\section*{Office hours: the sharp depletion edge in a normally-off vertical JFET}

\textbf{Lecturer:} Two \(p^+\) gates face an \(n\)-type channel of half-width \(a\), length \(L\), donor density \(N\) and mobility \(\mu\). Write \(\psi=V_{bi}-V_G\) and \(V_P=V_{bi}-V_T\), where the threshold \(V_T\) is defined by full depletion:
\begin{equation}
V_P=\frac{qNa^2}{2\varepsilon_s}.
\end{equation}
For \(V_T<V_G<V_{bi}\) and vanishing drain bias, the channel conductance per gate depth is
\begin{equation}
G=G_0\left(1-\sqrt{\frac{\psi}{V_P}}\right),\qquad G_0=\frac{2aq\mu N}{L}.
\end{equation}

\textbf{Student:} That treats the depletion edge as a knife cut. At 200~\(^\circ\)C I don't believe it.

\textbf{Lecturer:} Then let's drop that assumption and keep the others: a long channel, uniform ionized donors, uniform mobility, a neutral midplane, the whole junction drop inside the channel, and no mobile holes there. The knife cut enters when we set the depleted width to \(w=\sqrt{2\varepsilon_s\psi/(qN)}\) and count \(N(a-w)\) electrons per unit area in each half.

\textbf{Student:} But a smeared edge takes electrons from the core and puts them in the depleted layer. The total should stay the same.

\textbf{Lecturer:} The gate fixes the voltage, not the total. Let \(x\) run from the junction into the channel, and let \(\phi(x)\) be the potential drop measured from the neutral core, so \(\phi(0)=\psi\). With \(\theta=k_BT/q\) and Boltzmann electrons, \(n=Ne^{-\phi/\theta}\), Poisson's equation is
\begin{equation}
\phi''=\frac{qN}{\varepsilon_s}\left(1-e^{-\phi/\theta}\right).
\end{equation}
Multiply by \(2\phi'\) and integrate from the core, where \(\phi=\phi'=0\):
\begin{equation}
(\phi')^2=\frac{2qN}{\varepsilon_s}\left[\phi-\theta\left(1-e^{-\phi/\theta}\right)\right].
\end{equation}
By Gauss's law, the net charge per area in one half is \(\varepsilon_s|\phi'(0)|\). Call it \(qNw_*\). Then \(Nw_*\) is the number of missing electrons per area, whatever the shape of the edge, and
\begin{equation}
w_*=\sqrt{\frac{2\varepsilon_s}{qN}\left[\psi-\theta\left(1-e^{-\psi/\theta}\right)\right]}.
\end{equation}

\textbf{Student:} So \(w_*<w\), and the conductance goes up. Why up?

\textbf{Lecturer:} Integrating Poisson's equation by parts gives \(\psi=\varepsilon_s^{-1}\int x\rho\,dx\), so charge deeper in the channel supports more voltage. The density \(\rho\) cannot exceed \(qN\), so for a given total charge the sharp-edged layer has the smallest moment. A smeared layer therefore needs less charge to support the same \(\psi\), and fewer electrons are missing.

\textbf{Student:} Fine. Now the first correction.

\textbf{Lecturer:} Replace \(w\) by \(w_*\), drop \(e^{-\psi/\theta}\), and expand in \(\theta/\psi\):
\begin{equation}
\sqrt{\psi-\theta}\simeq\sqrt{\psi}-\frac{\theta}{2\sqrt{\psi}}
\quad\Longrightarrow\quad
\Delta G=G_0\,\frac{\theta}{2\sqrt{\psi V_P}}.
\end{equation}
Relative to the sharp-edge result,
\begin{equation}
\frac{\Delta G}{G}=\frac{\theta}{2\left(\sqrt{\psi V_P}-\psi\right)}.
\end{equation}

\textbf{Student:} Put numbers in, with the built-in voltage reduced by heat.

\textbf{Lecturer:} Take a model 4H-SiC device at 200~\(^\circ\)C. The compiled gap is 3.26~eV (Deguchi 2016, temperature not stated). I subtract an assumed 0.56~eV for thermal gap narrowing and the distances of the Fermi levels from the band edges, which gives \(V_{bi}=\)~2.70~V. Set \(V_T=\)~1.0~V and \(V_G=\)~2.2~V at this temperature. The remaining parameters are assumed: \(N=\)~5 × 10¹⁶~cm\(^{-3}\), relative permittivity 10, \(\mu=\)~300~cm\(^2\)/(V\,s) and \(L=\)~1000~nm.

\begin{center}
\begin{tabular}{ll}
Thermal voltage \(\theta\) & 40.8 mV\\
Junction drop \(\psi\) & 0.50 V\\
Half-width \(a\) & 194 nm\\
Sharp-edge \(G\) & 42.6 S/m\\
First correction \(\Delta G\) & 2.06 S/m\\
\(\Delta G/G\) & 4.83\%
\end{tabular}
\end{center}

Using \(w_*\) without expansion gives an increase of 4.93\%.

\textbf{Student:} Isn't the lower \(V_{bi}\) the real temperature effect?

\textbf{Lecturer:} It is already inside \(\psi\). For a fixed channel, \(V_P\) is fixed by \(N\), \(a\) and \(\varepsilon_s\), so a lower \(V_{bi}\) lowers \(V_T\) by the same amount. At fixed \(V_G\) it also lowers \(\psi\), and \(\Delta G\) grows as \(\psi^{-1/2}\).

\textbf{Student:} Then I'll pick a gate voltage that makes the relative error vanish.

\textbf{Lecturer:} You can't. The denominator \(\sqrt{\psi V_P}-\psi\) is largest at \(\psi=V_P/4\), where
\begin{equation}
\left(\frac{\Delta G}{G}\right)_{\min}=\frac{2\theta}{V_P}.
\end{equation}
Here that first-order minimum is 4.80\%.

The plot below shows the relative increase in conductance against \(V_G\), from the first correction and from \(w_*\) without expansion, with \(T=\)~200~\(^\circ\)C, \(V_{bi}=\)~2.70~V and \(V_T=\)~1.0~V held fixed. Neither curve reaches zero: both pass through a shallow minimum and climb steeply towards threshold, where the sharp-edge \(G\) in the denominator vanishes. The two stay close over most of the range, but near \(V_{bi}\), where \(\psi\) is no longer large compared with \(\theta\), the first correction overshoots.

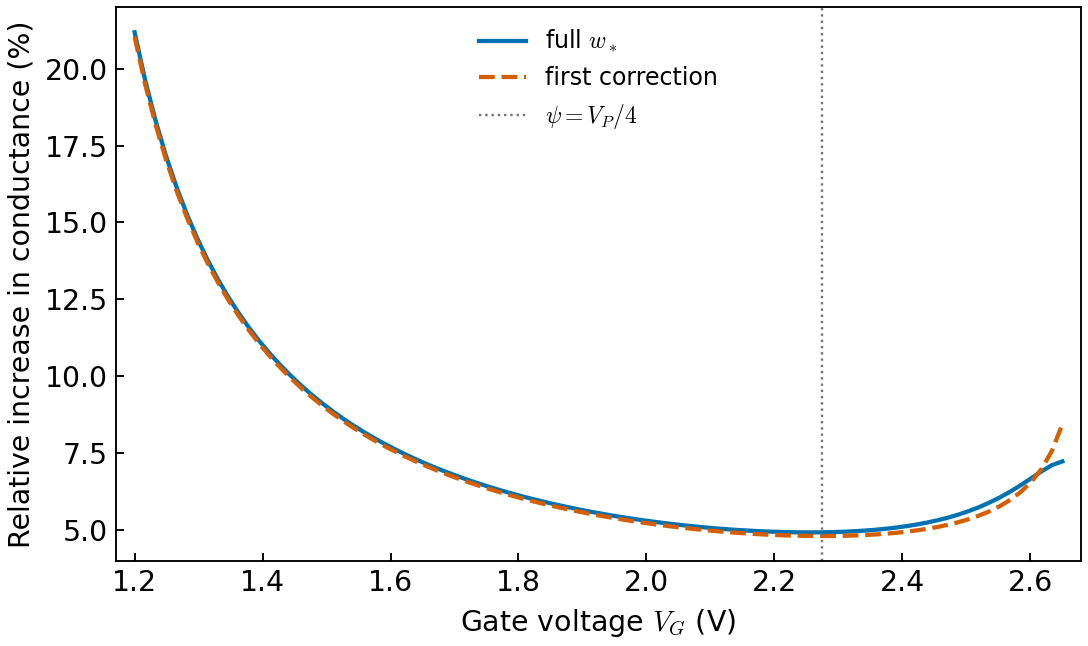

\textbf{Student:} And raising the doping?

\textbf{Lecturer:} Hold \(V_{bi}\), \(V_T\), \(V_G\), \(T\), \(L\) and \(\mu\) fixed. Then \(a\propto N^{-1/2}\) and
\begin{equation}
G_0=\frac{2\mu}{L}\sqrt{2\varepsilon_s qNV_P}.
\end{equation}
The relative correction contains no \(N\). Both \(G\) and \(\Delta G\) grow as \(\sqrt N\), so the soft edge changes the prefactor and leaves the doping law intact.